# Homogenisation and bulk level of a one-sided surface contaminant

## Statement

A wafer of thickness $W$ occupies $0<x<W$. An areal dose $N$ (atoms per unit area) enters at the face $x=0$, called the entry face; $x=W$ is the far face. The volume concentration is $C(x,t)$.

**Premises**

1. The dose is laterally uniform, so $C$ depends on depth $x$ and time $t$ alone.
2. The contaminant moves by Fick's law, $J=-D\,\partial C/\partial x$, with a diffusivity $D>0$ that is independent of position, concentration and time.
3. At $t=0$ the whole dose is dissolved and mobile in a vanishingly thin layer at the entry face.
4. There are no losses: no flux crosses either face for $t>0$, and no atoms are trapped, precipitated or generated inside.

**Results.** The concentration tends to the uniform bulk level

$$C_\infty=\frac{N}{W}. \tag{1}$$

Let $\delta(x,t)=C(x,t)/C_\infty-1$ be the signed relative deviation, and define

$$\tau=\frac{W^2}{\pi^2D},\qquad q=e^{-t/\tau}.$$

For every $t>0$,

$$\delta(x,t)=2\sum_{n=1}^{\infty}q^{n^2}\cos\frac{n\pi x}{W}. \tag{2}$$

For a chosen tolerance $0<d<1$, define the homogenisation time

$$t_d=\frac{W^2}{\pi^2D}\ln\frac{2}{d}. \tag{3}$$

At $t=t_d$ the two faces satisfy

$$d<\delta(0,t_d)<d+\frac{d^4}{7},\qquad d-\frac{d^4}{8}<-\delta(W,t_d)<d. \tag{4}$$

The entry face is thus above the bulk level and the far face below it, each by the fraction $d$ to leading order in small $d$. The deviation at the entry face falls to exactly $d$ at a time $t_0$ with

$$0<t_0-t_d<-\tau\ln\left(1-\frac{d^3}{7}\right). \tag{5}$$

At every depth and every $t>0$,

$$|\delta(x,t)|\le\delta(0,t), \tag{6}$$

so a tolerance met at the entry face is met throughout the wafer.

## Proof

### Step 1: the equation and the conserved dose

Conservation of atoms without sources or sinks reads $\partial C/\partial t=-\partial J/\partial x$. With Fick's law and constant $D$ this becomes

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2},\qquad \frac{\partial C}{\partial x}=0\ \text{ at } x=0 \text{ and } x=W. \tag{7}$$

Integration over the thickness gives

$$\frac{d}{dt}\int_0^W C\,dx=D\left[\frac{\partial C}{\partial x}\right]_0^W=0.$$

The integral therefore keeps its initial value $N$. A uniform concentration with this integral has the value $N/W$. That the profile does become uniform follows in Step 4.

### Step 2: a source layer of finite width

To give the thin initial layer a definite meaning, first spread the dose evenly over $0<x<a$, with $a<W$. The initial concentration is $N/a$ in this layer and zero elsewhere. The solution is required to approach this profile in mean square as $t\to0$. The limit $a\to0$ is taken afterwards.

Let $k_n=n\pi/W$ for $n=0,1,2,\dots$, and define the cosine coefficients

$$A_n(t)=\int_0^W C(x,t)\cos(k_nx)\,dx .$$

Differentiate in time, insert (7), and integrate by parts twice:

$$\begin{aligned}
\frac{dA_n}{dt}&=D\int_0^W\frac{\partial^2C}{\partial x^2}\cos(k_nx)\,dx\\
&=D\left[\frac{\partial C}{\partial x}\cos(k_nx)\right]_0^W+Dk_n\int_0^W\frac{\partial C}{\partial x}\sin(k_nx)\,dx\\
&=Dk_n\big[C\sin(k_nx)\big]_0^W-Dk_n^2\int_0^W C\cos(k_nx)\,dx .
\end{aligned}$$

The first bracket vanishes because no flux crosses the faces. The second vanishes because $\sin(k_n\cdot0)=\sin(n\pi)=0$. Hence

$$\frac{dA_n}{dt}=-Dk_n^2A_n,\qquad A_n(t)=A_n(0)\,e^{-k_n^2Dt}. \tag{8}$$

For $n\ge1$ the initial coefficient is

$$A_n(0)=\frac{N}{a}\int_0^a\cos(k_nx)\,dx=N\,\frac{\sin(k_na)}{k_na}, \tag{9}$$

and $A_0(0)=N$.

### Step 3: from coefficients to concentration

The functions $\cos(k_nx)$ are orthogonal on $0<x<W$. The integral of their square is $W$ for $n=0$ and $W/2$ for $n\ge1$. By the Fourier theorem they are also complete, so the coefficients determine the concentration:

$$C(x,t)=\frac{N}{W}\left[1+2\sum_{n=1}^{\infty}\frac{\sin(k_na)}{k_na}\,e^{-k_n^2Dt}\cos(k_nx)\right]. \tag{10}$$

For $t>0$ the exponential factors make this series, and the series of its derivatives, converge uniformly in $x$. Term-by-term differentiation is therefore allowed. Each term satisfies the diffusion equation and has zero slope at both faces, so (10) solves (7). As $t\to0$ its coefficients return to those of the initial layer, and Parseval's theorem gives convergence to that layer in mean square.

Now let $a\to0$ at fixed $t>0$. Since $|\sin z/z|\le1$, each term of (10) is bounded in magnitude by $e^{-k_n^2Dt}$, whose sum over $n$ converges. The limit may thus be taken term by term. With $\sin z/z\to1$ as $z\to0$,

$$C(x,t)=\frac{N}{W}\left[1+2\sum_{n=1}^{\infty}e^{-n^2\pi^2Dt/W^2}\cos\frac{n\pi x}{W}\right]. \tag{11}$$

Because $e^{-n^2\pi^2Dt/W^2}=q^{n^2}$, this is result (2).

### Step 4: the uniform limit and the largest deviation

Since $|\cos(k_nx)|\le1$,

$$|\delta(x,t)|\le2\sum_{n=1}^{\infty}q^{n^2}=\delta(0,t),$$

which is (6). Furthermore $n^2\ge n$, so

$$\delta(0,t)\le2\sum_{n=1}^{\infty}q^n=\frac{2q}{1-q}.$$

The right side tends to zero as $t\to\infty$, because $q\to0$. The deviation vanishes at all depths together, which proves (1).

### Step 5: the two faces at the homogenisation time

At the faces the cosines equal $1$ and $(-1)^n$:

$$\delta(0,t)=2\left(q+q^4+q^9+\cdots\right),\qquad -\delta(W,t)=2\left(q-q^4+q^9-\cdots\right). \tag{12}$$

Both have the leading term $2q$. Setting $2q=d$ gives $e^{-t/\tau}=d/2$, hence $t=\tau\ln(2/d)$, which is (3). The remaining terms are bounded as follows.

**Entry face.** All terms are positive, so $\delta(0,t_d)>2q=d$. For $n\ge2$,

$$n^2-4=(n-2)(n+2)\ge5(n-2).$$

This is an equality at $n=2$, and for $n\ge3$ it follows from $n+2\ge5$. A geometric series therefore bounds the remainder:

$$\sum_{n=2}^{\infty}q^{n^2}\le q^4\sum_{j=0}^{\infty}q^{5j}=\frac{q^4}{1-q^5}. \tag{13}$$

At $t_d$ one has $q=d/2<1/2$, so $1/(1-q^5)<32/31$. Twice the remainder is then less than

$$2\cdot\frac{d^4}{16}\cdot\frac{32}{31}=\frac{4d^4}{31}<\frac{d^4}{7},$$

which gives the first part of (4).

**Far face.** The series alternates in sign and its terms decrease in magnitude. Its sum therefore lies strictly between its first two partial sums, $2q$ and $2q-2q^4$. With $q=d/2$ these are $d$ and $d-d^4/8$, which gives the second part of (4).

Time, in units of $\tau$, runs along the horizontal axis of the plot, which shows the magnitudes of the two face deviations (12), with each sum cut after $n=8$, and their common leading term $2q$; in these units the curves hold for any $W$ and $D$. The entry face lies above the leading term and the far face below it, and both soon merge with its straight line on the logarithmic scale. The time at which this line reaches a chosen tolerance $d$ is $t_d$.

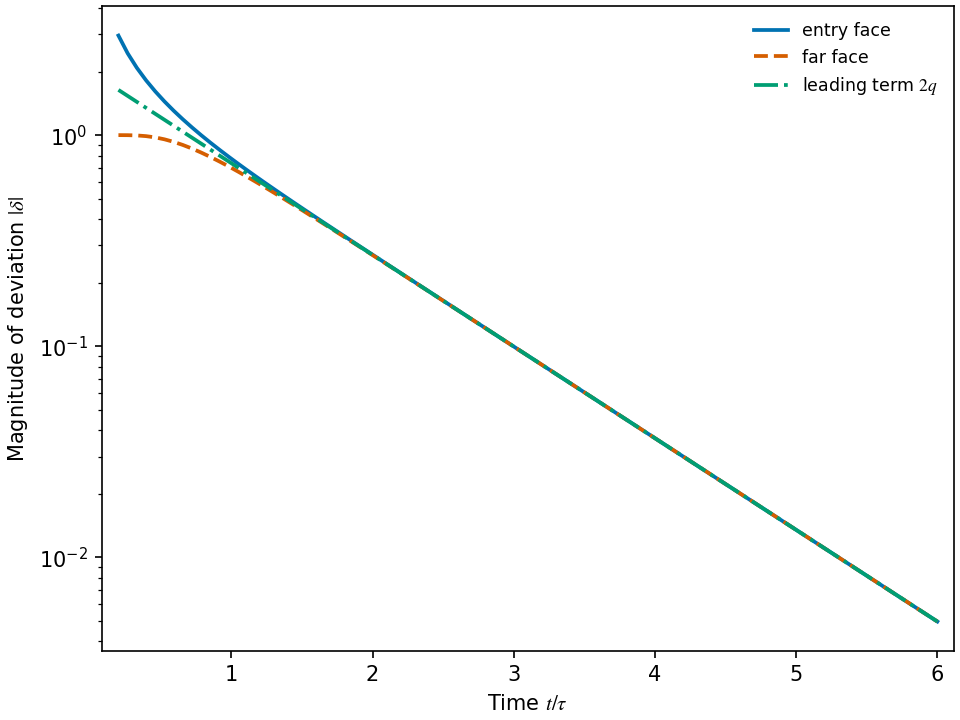

### Step 6: the exact crossing time at the entry face

Every term of $\delta(0,t)$ decreases with time. The sum grows without bound as $t\to0$ and vanishes as $t\to\infty$, so it equals $d$ at one time $t_0$. Let $q_0=e^{-t_0/\tau}$. Then

$$q_0+\sum_{n=2}^{\infty}q_0^{n^2}=\frac d2 .$$

The sum is positive, so $q_0<d/2$ and $t_0>t_d$. Applying (13) with $q_0<d/2<1/2$ gives

$$q_0>\frac d2-\frac{32}{31}\left(\frac d2\right)^4=\frac d2\left(1-\frac{4d^3}{31}\right)>\frac d2\left(1-\frac{d^3}{7}\right).$$

Since $t_0-t_d=\tau\ln[(d/2)/q_0]$, result (5) follows. $\blacksquare$

## Equivalent form with image sources

The same concentration can be written as a sum of Gaussians centred at $x=2mW$:

$$C(x,t)=\frac{N}{\sqrt{\pi Dt}}\sum_{m=-\infty}^{\infty}\exp\left[-\frac{(x-2mW)^2}{4Dt}\right]. \tag{14}$$

To prove it, compute the cosine coefficients of the right side. The sum is even in $x$, so its integral over $0<x<W$ is half that over $-W<x<W$. Shifts of the latter interval by $2mW$ cover the whole line once, and $\cos(k_nx)$ has period $2W$ or a fraction of it. The coefficient is therefore

$$\frac12\int_{-\infty}^{\infty}\frac{N}{\sqrt{\pi Dt}}\,e^{-x^2/4Dt}\cos(k_nx)\,dx=N e^{-k_n^2Dt}.$$

These are the coefficients of (11). Both sides are continuous for $t>0$, so they are equal.

## Consequences

**Scaling.** By (3), doubling the thickness at fixed $D$ and $d$ multiplies $t_d$ by four. Reducing $d$ tenfold adds $\tau\ln10$. The dose $N$ sets the bulk level and does not enter $t_d$.

**Mid-plane.** At $x=W/2$ the odd terms of (2) vanish, leaving

$$\delta(W/2,t)=-2q^4+2q^{16}-\cdots .$$

At $t_d$ this lies between $-d^4/8$ and zero.

**Dose divided equally between both faces.** Let each face receive $N/2$. By linearity, the concentration is the mean of (11) and its mirror image under $x\to W-x$. The mirror image carries an extra factor $(-1)^n$ in each term, so the odd terms cancel. At both faces

$$\delta=2\sum_{m=1}^{\infty}q^{4m^2}.$$

The leading term is $2q^4$, and setting it equal to $d$ gives $t=t_d/4$.

**Variable temperature.** Replace premise 2 by a diffusivity $D(t)$ that varies in time but is uniform in the wafer. Equation (8) becomes $dA_n/dt=-D(t)k_n^2A_n$, so $Dt$ is replaced by $\int_0^tD(t')\,dt'$ in (11). The homogenisation condition is then

$$\int_0^{t_d}D(t')\,dt'=\frac{W^2}{\pi^2}\ln\frac2d .$$

## Numerical illustration: iron on a silicon wafer

An iron dose of 10¹⁰ atoms/cm² lies on one face of a silicon wafer 775 µm thick, held at 1000 °C. The model assigns the iron an assumed diffusivity of 2 × 10⁻⁶ cm²/s at this temperature and adopts all four premises. The tolerance is 1 %.

The bulk level follows from (1):

$$C_\infty=\frac NW,$$

with the value 1.29 × 10¹¹ atoms/cm³. This value does not depend on the assumed diffusivity.

The time constant is $\tau=W^2/(\pi^2D)$, or 304 s. Equation (3) gives

$$t_d=\tau\ln\frac2d,$$

with the value 1612 s, or 26.9 min.

The table evaluates (12), with each sum cut after $n=8$.

| Time | Time (s) | Entry-face deviation (%) | Far-face deviation (%) |
|---|---:|---:|---:|
| $\tau$ | 304 | 77.3 | −69.9 |
| $3\tau$ | 913 | 9.96 | −9.96 |
| $t_d$ | 1610 | 1.00 | −1.00 |

At $t_d$ the concentration is 1.303 × 10¹¹ atoms/cm³ at the entry face and 1.277 × 10¹¹ atoms/cm³ at the far face. By (5), the exact crossing at the entry face comes later than $t_d$ by less than 4.3 × 10⁻⁵ s.

The model wafer thus reaches its bulk level of 1.29 × 10¹¹ atoms/cm³, within 1 % at both faces to leading order in $d$, after 26.9 min.